\section{Barrier from trapped charge at a bonded GaAs interface}

\subsection*{Problem}

Two identical n-type GaAs crystals are joined by surface-activated bonding. Each has a uniform density $N=10^{17}\,\mathrm{cm^{-3}}$ of fully ionised donors. Traps in the bonded plane hold electrons with a net sheet density $n_s=1.2 \times 10^{12}\,\mathrm{cm^{-2}}$. The temperature is $T=300\,\mathrm{K}$, and the static relative permittivity is $\varepsilon_r=12.87$ (compiled value at 300 K, Rakita 2019).

\begin{enumerate}
\item[(a)] Find the depletion width on each side, the peak electric field and the barrier potential $\phi$ without applied voltage.
\item[(b)] Find the trapped sheet density at which the barrier potential would be $\phi_t=0.1\,\mathrm{V}$.
\item[(c)] A voltage $V=0.4\,\mathrm{V}$ is applied across the junction, with $n_s$ unchanged. Find the two depletion widths and the barrier seen by electrons that come from the negative side.
\item[(d)] Return to zero applied voltage and replace the sharp depletion edge by a Boltzmann distribution of mobile electrons. Find the corrected barrier.
\end{enumerate}

\subsection*{Conventions and premises}

The $x$ axis is normal to the interface, which lies at $x=0$. The elementary charge $q$ is positive. The trapped charge per area is $-Q$, with $Q=qn_s>0$, and it occupies a sheet of zero thickness. The permittivity is $\varepsilon=\varepsilon_r\varepsilon_0$ on both sides. The electrostatic potential is $\psi(x)$, the field is $E=-d\psi/dx$, and holes are left out of the space charge.

At zero applied voltage, $\psi=0$ in both neutral bulk regions. The barrier potential is then $\phi=-\psi(0)$, a positive quantity, and an electron needs the energy $q\phi$ to pass from the bulk conduction-band edge to the edge at the interface.

In parts (a) to (c) the depletion approximation is used: the charge density is $+qN$ within the depletion layers and zero beyond them.

\subsection*{Solution}

\paragraph{(a) Width, field and barrier.}
The two crystals are identical, so at zero voltage the layers have the same width $w$. Overall neutrality requires
\begin{equation}
2qNw=Q,
\qquad
w=\frac{Q}{2qN}=\frac{n_s}{2N}.
\label{eq:width}
\end{equation}
On the right side, $0<x<w$, Gauss's law reads $dE/dx=qN/\varepsilon$. The field vanishes at $x=w$, which gives
\begin{equation}
E(x)=-\frac{qN}{\varepsilon}(w-x).
\label{eq:field}
\end{equation}
The field points towards the negative sheet. By symmetry it has the opposite sign on the left. Its jump across the interface is $-2qNw/\varepsilon=-Q/\varepsilon$, as Gauss's law demands for a sheet charge $-Q$. The peak magnitude is therefore
\begin{equation}
E_m=\frac{qNw}{\varepsilon}=\frac{Q}{2\varepsilon}.
\label{eq:peak}
\end{equation}
The barrier is the integral of the field magnitude over one layer:
\begin{equation}
\phi=\int_0^w\frac{qN}{\varepsilon}(w-x)\,dx
=\frac{qNw^2}{2\varepsilon}
=\frac{Q^2}{8\varepsilon qN}.
\label{eq:barrier}
\end{equation}
One factor of 2 in the denominator comes from the integration. The remaining factor of 4 comes from the square of $w$, because each layer screens half of the trapped charge.

In SI units the inputs are
\begin{align}
N&=1.00 \times 10^{23}\,\mathrm{m^{-3}},\\
Q&=qn_s=(1.602 \times 10^{-19}\,\mathrm{C})(1.20 \times 10^{16}\,\mathrm{m^{-2}})
=0.00192\,\mathrm{C\,m^{-2}},\\
\varepsilon&=\varepsilon_r\varepsilon_0
=1.140 \times 10^{-10}\,\mathrm{C\,V^{-1}\,m^{-1}}.
\end{align}
Equation \eqref{eq:width} gives the width of each layer:
\begin{equation}
w=\frac{1.20 \times 10^{16}\,\mathrm{m^{-2}}}
{2(1.00 \times 10^{23}\,\mathrm{m^{-3}})}
=60\,\mathrm{nm}.
\end{equation}
The peak field follows from \eqref{eq:peak}:
\begin{equation}
E_m=\frac{0.00192\,\mathrm{C\,m^{-2}}}
{2(1.140 \times 10^{-10}\,\mathrm{C\,V^{-1}\,m^{-1}})}
=8.44 \times 10^{6}\,\mathrm{V\,m^{-1}}.
\end{equation}
The field profile is a triangle of height $E_m$ and base $w$, so
\begin{equation}
\phi=\frac{E_mw}{2}
=\frac{(8.44 \times 10^{6}\,\mathrm{V\,m^{-1}})(6.00 \times 10^{-8}\,\mathrm{m})}{2}
=0.253\,\mathrm{V}.
\end{equation}
The corresponding electron energy barrier is $q\phi=253\,\mathrm{meV}$.

\paragraph{(b) Trapped density for a chosen barrier.}
Setting $Q=qn_t$ and $\phi=\phi_t$ in \eqref{eq:barrier} and solving for the positive density gives
\begin{equation}
n_t=\sqrt{\frac{8\varepsilon N\phi_t}{q}}
=n_s\sqrt{\frac{\phi_t}{\phi}}.
\label{eq:target}
\end{equation}
The quantity under the first root has the unit
\begin{equation}
\frac{(\mathrm{C\,V^{-1}\,m^{-1}})(\mathrm{m^{-3}})(\mathrm{V})}{\mathrm{C}}
=\mathrm{m^{-4}},
\end{equation}
so its root is a density per area. With the data,
\begin{equation}
n_t=(1.2 \times 10^{12}\,\mathrm{cm^{-2}})
\sqrt{\frac{0.1\,\mathrm{V}}{0.253\,\mathrm{V}}}
=7.54 \times 10^{11}\,\mathrm{cm^{-2}}.
\end{equation}
The barrier is quadratic in the trapped density at fixed doping. Halving $n_s$ therefore divides $\phi$ by 4.

\paragraph{(c) Barrier under voltage.}
Let the right bulk be positive with respect to the left bulk by $V$, where $V$ is the potential difference between the two outer depletion edges. Electrons from the negative side then approach from the left. Let $w_L$ and $w_R$ be the layer widths, and let $\phi_L$ and $\phi_R$ be the potential differences between each bulk and the interface. The integration in \eqref{eq:barrier} applies to each layer separately:
\begin{equation}
\phi_L=\frac{qNw_L^2}{2\varepsilon},
\qquad
\phi_R=\frac{qNw_R^2}{2\varepsilon},
\qquad
\phi_R-\phi_L=V.
\end{equation}
The trapped charge is unchanged, so neutrality fixes the sum of the widths:
\begin{equation}
w_L+w_R=\frac{Q}{qN}=2w.
\label{eq:sum}
\end{equation}
The voltage condition fixes the difference of their squares. Since \eqref{eq:barrier} implies $2\varepsilon/(qN)=w^2/\phi$,
\begin{equation}
w_R^2-w_L^2=\frac{2\varepsilon V}{qN}=\frac{w^2V}{\phi}.
\end{equation}
Division by \eqref{eq:sum} yields $w_R-w_L=wV/(2\phi)$, and hence
\begin{equation}
w_L=w\left(1-\frac{V}{4\phi}\right),
\qquad
w_R=w\left(1+\frac{V}{4\phi}\right).
\label{eq:biaswidth}
\end{equation}
The barrier from the negative side is
\begin{equation}
\phi_L=\phi\left(1-\frac{V}{4\phi}\right)^2,
\qquad 0\le V\le4\phi.
\label{eq:biasbarrier}
\end{equation}
The upper limit is the voltage at which $w_L$ reaches zero. Here it is $4\phi=1.01\,\mathrm{V}$, so the applied voltage lies within the range. The dimensionless ratio is
\begin{equation}
\frac{V}{4\phi}
=\frac{0.4\,\mathrm{V}}{1.01\,\mathrm{V}}
=0.395.
\end{equation}
Substitution gives
\begin{align}
w_L&=(60\,\mathrm{nm})(1-0.395)=36.3\,\mathrm{nm},\\
w_R&=(60\,\mathrm{nm})(1+0.395)=83.7\,\mathrm{nm},\\
\phi_L&=(0.253\,\mathrm{V})(1-0.395)^2=0.0926\,\mathrm{V}.
\end{align}
On the other side, $\phi_R=\phi_L+V=0.493\,\mathrm{V}$. The derivative of \eqref{eq:biasbarrier} is
\begin{equation}
\frac{d\phi_L}{dV}=-\frac12\left(1-\frac{V}{4\phi}\right).
\end{equation}
To first order in $V$, half of the applied voltage therefore lowers the left barrier and half raises the right one.

\paragraph{(d) Mobile electrons at the depletion edge.}
At zero applied voltage, define $u(x)=-\psi(x)$ and the thermal voltage $V_T=k_BT/q$. For non-degenerate electrons in equilibrium, the Boltzmann density is $n=Ne^{-u/V_T}$. Poisson's equation for $x>0$ becomes
\begin{equation}
\frac{d^2u}{dx^2}=\frac{qN}{\varepsilon}
\left(1-e^{-u/V_T}\right).
\label{eq:poisson}
\end{equation}
Both $u$ and $du/dx$ vanish deep in the bulk. Multiplication by $du/dx$ and integration from the bulk give
\begin{equation}
\frac12\left(\frac{du}{dx}\right)^2
=\frac{qN}{\varepsilon}
\left[u-V_T\left(1-e^{-u/V_T}\right)\right].
\label{eq:first}
\end{equation}
Let $\phi_*=u(0)$ be the corrected barrier. Symmetry and Gauss's law set the slope magnitude just beside the sheet to $Q/(2\varepsilon)$. Inserting this slope in \eqref{eq:first} gives
\begin{equation}
\phi_*-V_T\left(1-e^{-\phi_*/V_T}\right)
=\frac{Q^2}{8\varepsilon qN}=\phi.
\label{eq:corrected}
\end{equation}
With $y=\phi_*/V_T$ and $b=1+\phi/V_T$, this is $y+e^{-y}=b$. The left side increases from 1 without bound for $y>0$, so there is one positive solution. Writing $z=y-b$ turns the equation into $ze^z=-e^{-b}$. Since $z=-e^{-y}>-1$, the principal branch $W_0$ of the Lambert function applies:
\begin{equation}
\phi_*=V_T\left[b+W_0\!\left(-e^{-b}\right)\right].
\end{equation}
For this junction,
\begin{align}
V_T&=0.0259\,\mathrm{V},\\
b&=1+\frac{0.253\,\mathrm{V}}{0.0259\,\mathrm{V}}=10.8,\\
\phi_*&=(0.0259\,\mathrm{V})(10.8)=0.279\,\mathrm{V}.
\end{align}
The barrier rises by $\phi_*-\phi=0.0259\,\mathrm{V}$, which is $10.2\,\%$ of the depletion result. Equation \eqref{eq:corrected} shows that the rise is positive and smaller than $V_T$.

The trapped sheet density $n_s$ is varied in the figure, which compares $\phi$ with $\phi_*$ at zero applied voltage for $N=10^{17}\,\mathrm{cm^{-3}}$, $T=300\,\mathrm{K}$ and $\varepsilon_r=12.87$. The corrected barrier lies above the depletion result throughout, and the gap between them grows towards $V_T$ as $n_s$ increases. The depletion curve reaches $\phi_t=0.1\,\mathrm{V}$ at the density $n_t$ of part (b), whereas the corrected curve reaches it at a smaller density.

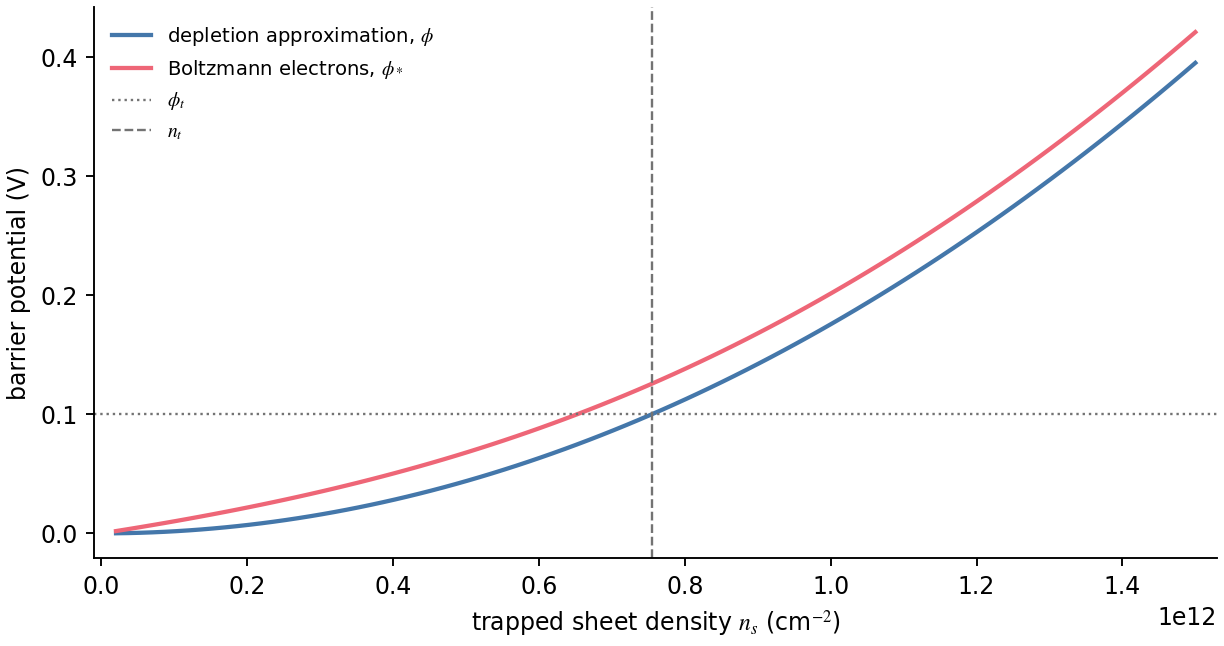

The sign of the correction also follows from the charge distribution. Let $\rho=qN(1-e^{-u/V_T})$. Integration of $x\,d^2u/dx^2$ by parts gives
\begin{equation}
\phi_*=\frac1\varepsilon\int_0^\infty x\rho(x)\,dx.
\end{equation}
The charge on each side is fixed at $Q/2$, while mobile electrons reduce $\rho$ below $qN$. The charge must then extend farther from the interface than in the sharp layer, which increases its first moment and raises the barrier.

\subsection*{Results}

\begin{center}
\begin{tabular}{ll}
\hline
Quantity & Value\\
\hline
Depletion width per side, $V=0$ & $60\,\mathrm{nm}$\\
Peak field, $V=0$ & $8.44 \times 10^{6}\,\mathrm{V\,m^{-1}}$\\
Barrier in the depletion approximation & $0.253\,\mathrm{V}$\\
Trapped density for the barrier $\phi_t$ & $7.54 \times 10^{11}\,\mathrm{cm^{-2}}$\\
Barrier from the negative side under voltage & $0.0926\,\mathrm{V}$\\
Barrier with Boltzmann electrons, $V=0$ & $0.279\,\mathrm{V}$\\
\hline
\end{tabular}
\end{center}